# Appendix A. First-order itinerant ferromagnetism in a dilute Fermi gas

## A.1 Premises

Fermions of mass $M$ and kinetic energy $\varepsilon_k=\hbar^2k^2/2M$ occupy two internal states, ↑ and ↓. The model rests on three premises.

1. Unlike fermions interact through a contact potential with scattering length $a>0$. Like fermions do not interact.
2. The total density $n=k_F^3/3\pi^2$ is held uniform. Each phase is a homogeneous normal state that develops perturbatively from two Fermi spheres, so paired and molecular states are excluded.
3. The ground-state energy is truncated at second order in $\lambda=k_Fa$. This truncation defines the model at every $\lambda$ considered.

The polarization is $m=(n_\uparrow-n_\downarrow)/n$, and the Fermi wave numbers are $xk_F$ and $yk_F$, with $x=(1+m)^{1/3}$ and $y=(1-m)^{1/3}$. Let $e(m)$ be the energy per particle in units of $\varepsilon_F=\hbar^2k_F^2/2M$, and let $h=(\mu_\uparrow-\mu_\downarrow)/2\varepsilon_F$ measure the difference of the chemical potentials. The equilibrium polarization minimizes

$$f(m)=e(m)-e(0)-hm. \tag{1}$$

A transition is of first order if the minimizing $m$ jumps.

## A.2 The energy at second order

Each Fermi sphere has a mean kinetic energy of 3/5 of its own Fermi energy, so the kinetic part of $e$ is $\tfrac{3}{10}(x^5+y^5)$.

The zero-energy Lippmann–Schwinger equation relates the bare coupling $g_0$, defined with a momentum cutoff, to $g=4\pi\hbar^2a/M$:

$$g_0=g+g^2\int\frac{d^3k}{(2\pi)^3}\frac{M}{\hbar^2k^2}+O(g^3).$$

The first-order energy density is $g_0n_\uparrow n_\downarrow$. Its part linear in $g$ contributes $2\lambda(1-m^2)/3\pi$ to $e$.

At second order a pair $(\mathbf k_1{\uparrow},\mathbf k_2{\downarrow})$ scatters into $(\mathbf k_3{\uparrow},\mathbf k_4{\downarrow})$, with $\mathbf k_4=\mathbf k_1+\mathbf k_2-\mathbf k_3$. The energy denominator is $D=\hbar^2(k^2-p^2)/M$, where $p$ and $k$ are the initial and final relative wave numbers. Since the principal value $\mathrm P\!\int_0^\infty[k^2/(k^2-p^2)-1]\,dk$ vanishes, the $g^2$ part of $g_0$ equals $g^2$ times the integral of $1/D$ over all final states when the cutoff is removed. With Fermi-sea occupations $\nu_i$, the energy density of order $g^2$ is therefore

$$\mathcal E_2=-g^2\,\mathrm P\!\int\frac{d^3k_1\,d^3k_2\,d^3k_3}{(2\pi)^9}\,\nu_1\nu_2\,\frac{(1-\nu_3)(1-\nu_4)-1}{D}. \tag{2}$$

The term $\nu_1\nu_2\nu_3\nu_4/D$ is odd under exchange of the initial and final pairs and integrates to zero. Put $\mathbf q=\mathbf k_3-\mathbf k_1$, so that $D=(\hbar^2/M)\,\mathbf q\cdot(\mathbf k_3-\mathbf k_2)$, and measure wave vectors in units of $k_F$. The two remaining terms give

$$\mathcal E_2=\frac{g^2Mk_F^7}{(2\pi)^9\hbar^2}\,[J(x,y)+J(y,x)],\qquad J(x,y)=\mathrm P\!\int_{k_1,k_3<x;\;k_2<y}\frac{d^3k_1\,d^3k_2\,d^3k_3}{\mathbf q\cdot(\mathbf k_3-\mathbf k_2)}.$$

Replace $\mathbf k_1$ by $\mathbf q$ as integration variable and fix the direction of $\mathbf q$. Let $z$ and $k_\perp$ be the components of $\mathbf k_3$ along and across it. Slicing the $\mathbf k_2$ sphere into discs normal to $\mathbf q$ gives $\pi L_y(z)/q$, where

$$L_y(z)=\mathrm P\!\int_{-y}^{y}\frac{y^2-\zeta^2}{z-\zeta}\,d\zeta=2yz+(y^2-z^2)\ln\left|\frac{z+y}{z-y}\right|.$$

The condition $k_1<x$ restricts $q$ to values below $q_+=z+\sqrt{x^2-k_\perp^2}$, so the radial integral is $\int_0^{q_+}q\,dq=q_+^2/2$. Because $L_y$ is odd in $z$, this factor may be replaced by its odd part, $z\sqrt{x^2-k_\perp^2}$. Integration over the disc $k_\perp^2<x^2-z^2$ turns that into $\tfrac{2\pi}{3}z(x^3-|z|^3)$. The directions of $\mathbf q$ supply $4\pi$, and the two signs of $z$ a factor 2. Hence

$$J=\frac{16\pi^3}{3}K,\qquad K(x,y)=\int_0^x z\,(x^3-z^3)\,L_y(z)\,dz. \tag{3}$$

Integrate each logarithm $\ln|z\mp y|$ by parts, choosing the antiderivative of its polynomial factor to vanish at $z=\pm y$. The remaining integrands are polynomials, and

$$\begin{aligned}K={}&\frac{3x^6y}{14}+\frac{33x^4y^3}{70}-\frac{2x^2y^5}{35}-\frac{4y^7}{35}\ln\Big(1+\frac xy\Big)\\&+\Big(\frac{3x^7}{28}-\frac{3x^5y^2}{10}+\frac{x^3y^4}{4}-\frac{2y^7}{35}\Big)\ln\frac{|x-y|}{x+y}.\end{aligned}$$

Dividing $\mathcal E_2$ by $n\varepsilon_F$ and adding the lower orders gives

$$e(m)=\frac{3}{10}(x^5+y^5)+\frac{2\lambda}{3\pi}(1-m^2)+\frac{\lambda^2}{\pi^2}S, \tag{4}$$

where $S=K(x,y)+K(y,x)$ is

$$\begin{aligned}S={}&\frac{xy(x+y)}{70}\,(15x^4-19x^3y+52x^2y^2-19xy^3+15y^4)\\&-\frac{4}{35}\Big[x^7\ln\Big(1+\frac yx\Big)+y^7\ln\Big(1+\frac xy\Big)\Big]\\&+\frac{(x-y)^4(x+y)(x^2+3xy+y^2)}{20}\ln\frac{|x-y|}{x+y}.\end{aligned} \tag{5}$$

At $m=0$ it takes the value $S_0=4(11-2\ln2)/35$.

## A.3 The non-analytic term

The last line of (5) is non-analytic where the two Fermi surfaces coincide. To expand it, write $x=\sigma(1+t)$ and $y=\sigma(1-t)$. The relations $x^3+y^3=2$ and $x^3-y^3=2m$ give

$$\sigma^3=\frac{1}{1+3t^2},\qquad m=\frac{3t+t^3}{1+3t^2},\qquad t=\frac m3+\frac{8m^3}{81}+O(m^5).$$

Since $S$ is homogeneous of degree seven in $x$ and $y$,

$$\frac{S}{\sigma^7}=S_0+\frac{12}{5}(1-2\ln2)\,t^2+\Big(\frac{22}{3}-8\ln2\Big)t^4+8t^4\ln|t|+\dots$$

Multiplication by $\sigma^7=1-7t^2+35t^4+\dots$ yields

$$S=S_0-\frac{16}{5}(2+\ln2)\,t^2+\Big(\frac{518}{15}+\frac{88}{5}\ln2\Big)t^4+8t^4\ln|t|+\dots$$

Now insert $t(m)$ and add the kinetic part, $\tfrac35+\tfrac13m^2+\tfrac1{81}m^4+\dots$ The result is

$$f=rm^2+vm^4\ln m^2+um^4-hm+O(m^6\ln|m|), \tag{6}$$

with

$$\begin{aligned}r&=\frac13\Big[1-\frac{2\lambda}{\pi}-\frac{16(2+\ln2)}{15}\frac{\lambda^2}{\pi^2}\Big],\qquad v=\frac{4}{81}\frac{\lambda^2}{\pi^2},\\u&=\frac1{81}+\frac{6+8\ln2-120\ln3}{1215}\frac{\lambda^2}{\pi^2}.\end{aligned} \tag{7}$$

Thus $v>0$. The coefficient $r$ decreases with $\lambda$ and vanishes at

$$\lambda_s=\frac{\pi}{1+\sqrt{(47+16\ln2)/15}}, \tag{8}$$

where the unpolarized state loses its local stability.

## A.4 The transition at zero temperature

Set $h=0$. For $r>0$ the curvature at $m=0$ is positive, so no minimum grows continuously out of that point. At $r=0$, however, $u+v\ln m^2$ is negative at small $m$ for any $u$, so some polarized state has $f<0$. By continuity it overtakes the unpolarized state while $r$ is still positive. The transition is therefore of first order.

To locate it, drop the remainder in (6) and treat $r$, $u$ and $v>0$ as independent parameters, with $m$ unrestricted. In terms of $s=m^2$,

$$f=s\,[r+\phi(s)],\qquad \phi(s)=s\,(u+v\ln s).$$

A state with $f<0$ exists when $r<-\min\phi$. The derivative $\phi'=u+v+v\ln s$ vanishes at $\ln s=-1-u/v$, where $\phi=-vs$. The polarization consequently jumps from zero to $\pm m_1$ at $r=r_1$, with

$$m_1=\exp\Big[-\frac12\Big(1+\frac uv\Big)\Big],\qquad r_1=vm_1^2. \tag{9}$$

## A.5 The tricritical point

Temperature enters through a further premise: it cuts off the logarithm in the Belitz–Kirkpatrick–Vojta form

$$f=rm^2+vm^4\ln(m^2+T^2)+um^4-hm. \tag{10}$$

Here $T$ is the temperature in units of a scale that the model leaves open, and $u$ and $v$ are independent of $T$. At $h=0$ we again have $f=s[r+\phi(s)]$, now with $\phi=s[u+v\ln(s+T^2)]$. This function vanishes at $s=0$ and is convex:

$$\phi''=v\,\frac{s+2T^2}{(s+T^2)^2}>0.$$

Its initial slope, $\phi'(0)=u+v\ln T^2$, changes sign at

$$T_{tc}=\exp\Big(-\frac{u}{2v}\Big). \tag{11}$$

For $T\ge T_{tc}$, $\phi$ increases with $s$, so $f$ is convex in $s$. Its minimum leaves $s=0$ continuously as $r$ becomes negative.

For $T<T_{tc}$, $\phi$ has a negative minimum at positive $s$, and the transition is of first order. Define

$$w=\frac{m^2}{m^2+T^2},\qquad \ell=\ln\frac{m^2+T^2}{T_{tc}^2},$$

so that $\phi=vs\ell$ and $\phi'=v(\ell+w)$. The minimum has $\ell=-w$, that is, $m^2+T^2=T_{tc}^2e^{-w}$. With $r_1=-\phi$, the first-order line is

$$T^2=T_{tc}^2(1-w)e^{-w},\qquad m_1^2=T_{tc}^2\,we^{-w},\qquad r_1=vT_{tc}^2\,w^2e^{-w}, \tag{12}$$

for $0<w\le1$. The end $w=1$ reproduces (9). As $w\to0$, $m_1^2\simeq T_{tc}(T_{tc}-T)$ and $r_1\simeq v(T_{tc}-T)^2$. The jump thus closes at $r=0$, $T=T_{tc}$, the tricritical point at which the first-order line joins the continuous one.

## A.6 The wings

Write (10) as $f=rm^2+G-hm$, with $G=vm^4\ell$. Using $m\,\partial_m\ell=2w$ and $m\,\partial_mw=2w(1-w)$, the derivatives with respect to $m$ are

$$G'=vm^3(4\ell+2w),\qquad G''=vm^2(12\ell+18w-4w^2),\qquad G'''=24vm\,[\ell+Q(w)],$$

where $Q=4w-\tfrac52w^2+\tfrac23w^3$.

The derivative $dQ/dw=4-5w+2w^2$ has no real zero and is positive. For $T<T_{tc}$, the sum $\ell+Q$ therefore rises monotonically with $m>0$ from negative to positive values. Hence $f''=2r+G''$ has a single minimum on $m>0$, at the point $m_c$ where $\ell=-Q$. This minimum is negative for $r<r_c=-G''(m_c)/2$. At $r=r_1$ and $h=0$ a maximum separates the degenerate minima of $f$, so $r_1<r_c$.

For $r_1<r<r_c$, a common tangent to $rm^2+G$ bridges the interval of negative curvature and touches at two polarizations $m_a<m_b$. Its slope is the field at which $m$ jumps between them. That field is positive, because at $h=0$ the unique global minimum is $m=0$. At fixed $T$, the value of $f$ at either minimum changes by $m^2\,dr-m\,dh$, so coexistence requires

$$\frac{dh}{dr}=\frac{m_b^2-m_a^2}{m_b-m_a}=m_a+m_b>0.$$

A surface of first-order transitions therefore extends from the line (12) into $h>0$. The symmetry $(m,h)\to(-m,-h)$ gives a second wing at $h<0$.

Each wing ends where $m_a$ and $m_b$ merge, at $f'=f''=f'''=0$. Inserting $\ell=-Q$ into $r_c=-G''/2$ and $h_c=2r_cm_c+G'$ gives the critical edge:

$$\begin{aligned}T^2&=T_{tc}^2(1-w)e^{-Q},& m_c^2&=T_{tc}^2\,we^{-Q},\\ r_c&=vm_c^2\,w(15-13w+4w^2),& h_c&=\tfrac{16}{3}vm_c^3\,[1-(1-w)^3].\end{aligned} \tag{13}$$

It starts at the tricritical point, $w=0$, and reaches $T=0$ at $w=1$. The quantum critical end point there has

$$m_c=\exp\Big(-\frac{u}{2v}-\frac{13}{12}\Big),\qquad r_c=6vm_c^2,\qquad h_c=\frac{16}{3}vm_c^3. \tag{14}$$

## A.7 Two dimensions

In a plane at $T=0$, take $n=k_F^2/2\pi$, $x^2=1+m$ and $y^2=1-m$. Expand to second order in a bare coupling $g_0$, with a cutoff $k_0\gg k_F$ on the relative wave number, and put $\gamma_0=g_0M/2\pi\hbar^2$. The kinetic and first-order energies contribute $\tfrac12(1+m^2)+\tfrac12\gamma_0(1-m^2)$ to $e$. The second-order energy is the planar form of (2), with $g_0$ for $g$ and without the subtracted 1.

The term with four occupations vanishes as before. For those with three, the $\mathbf k_2$ integral at $z>0$ is $(2\pi/q)[z-\Theta(z-y)\sqrt{z^2-y^2}]$, where $\Theta$ is the step function. The radial integral is $q_+$, with odd part $z$, and the transverse integral is $2\sqrt{x^2-z^2}$. Thus

$$J=16\pi^2\!\int_0^x\! z\sqrt{x^2-z^2}\,\Big[z-\Theta(z-y)\sqrt{z^2-y^2}\Big]dz=\pi^3\big[x^4-\Theta(x-y)(x^2-y^2)^2\big].$$

The sum $J(x,y)+J(y,x)=2\pi^3(1-m^2)$ is analytic and contributes $\tfrac12\gamma_0^2(1-m^2)$ to $e$.

In the term with two occupations, the integral over final states gives $(g_0^2M/2\pi\hbar^2)\ln(p/k_0)$, with $p=|\mathbf k_1-\mathbf k_2|/2$. The angular mean of $\ln|\mathbf k_1-\mathbf k_2|$ is $\ln\max(k_1,k_2)$. Its average over two discs of radii $x\ge y$ is $\ln x-\tfrac12+y^2/4x^2$. The contribution to $e$ is therefore

$$\frac{\gamma_0^2}{2}(1-m^2)\Big[\frac12\ln(1+|m|)+\frac{1-|m|}{4(1+|m|)}-\frac12-\ln\frac{2k_0}{k_F}\Big].$$

To second order, the cutoff is absorbed in the renormalized coupling $\gamma=\gamma_0-\gamma_0^2\ln(k_0/k_F)$. The planar model is defined by re-expanding $e$ in $\gamma$, truncating at second order, and taking $\gamma>0$ as the free parameter. At $h=0$ the sum of all contributions then gives

$$f=rm^2-\frac{\gamma^2}{6}|m|^3+O(m^4),\qquad r=\frac12\Big[1-\gamma+\Big(\ln2-\frac12\Big)\gamma^2\Big]. \tag{15}$$

A negative term $-|m|^3$ thus replaces $m^4\ln m^2$. As $\gamma$ grows, $r$ first vanishes at $\gamma_s=2/(1+\sqrt{3-4\ln2})$. There the cubic term makes $f$ negative at small $m$, so the argument of Section A.4 gives a first-order transition at a coupling below $\gamma_s$.

## A.8 Numerical illustration: two-component ⁶Li

Apply the three-dimensional model at $T=0$ to ⁶Li atoms of mass 6.015 amu, at an assumed density of 10¹³ cm⁻³. The unexpanded energy (4) gives $e(m)-e(0)=A-B\lambda-C\lambda^2$, with

$$A=\frac{3}{10}(x^5+y^5-2),\qquad B=\frac{2m^2}{3\pi},\qquad C=\frac{S_0-S}{\pi^2}.$$

Evaluation of (5) gives $C>0$ for $0<m\le1$. At $h=0$, a state of polarization $m$ therefore lies below the unpolarized state once $\lambda$ exceeds

$$\Lambda(m)=\frac{2A}{B+\sqrt{B^2+4AC}}.$$

The transition coupling $\lambda_1$ is the minimum of $\Lambda$, and the position of that minimum is the jump $m_1$. The wing ends at the smallest coupling $\lambda_c$ for which $e''(m)$ has a zero; that zero is $m_c$, and $h_c=e'(m_c)$. For the expansion (6), the same quantities follow by solving (9) and (14) with the coefficients (7).

The energy $f(m)$ at $T=0$ and $h=0$ is plotted from (4) for $\lambda_1$ = 1.0541 and for $\lambda_1\pm\delta$, with $\delta=(\lambda_s-\lambda_1)/4$. At $\lambda_1$ a barrier separates the unpolarized state from an equally low minimum at $m_1$ = 0.573; at the larger coupling the polarized minimum lies lower, although $m=0$ is still locally stable. The expansion (6), drawn at its own transition coupling 1.0546, has the same shape, with the second minimum at $m$ = 0.545.

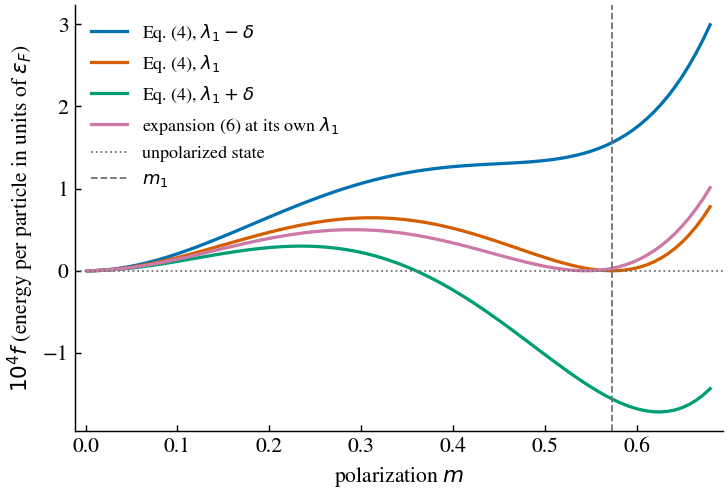

| Quantity | Unexpanded energy (4) | Expansion (6) |
|---|---|---|
| Transition coupling $\lambda_1$ | 1.0541 | 1.0546 |
| Jump $m_1$ | 0.573 | 0.545 |
| End-point coupling $\lambda_c$ | 1.0503 | 1.0513 |
| End-point polarization $m_c$ | 0.328 | 0.302 |
| End-point field $h_c$ | 0.00100 | 8.12 × 10⁻⁴ |

In both columns $\lambda_c<\lambda_1<\lambda_s$, where (8) gives $\lambda_s$ = 1.0585.

At the assumed density, $k_F$ = 6.67 × 10⁴ cm⁻¹ and $\varepsilon_F/k_B$ = 1.79 × 10⁻⁶ K. The wings end at a scattering length of 157.6 nm and $|\mu_\uparrow-\mu_\downarrow|/k_B$ = 3.59 × 10⁻⁹ K. At $h=0$ the polarization of the model gas jumps from zero to 0.57 at $k_Fa$ = 1.054, that is, at $a$ = 158.2 nm, before the unpolarized state becomes locally unstable at 158.8 nm.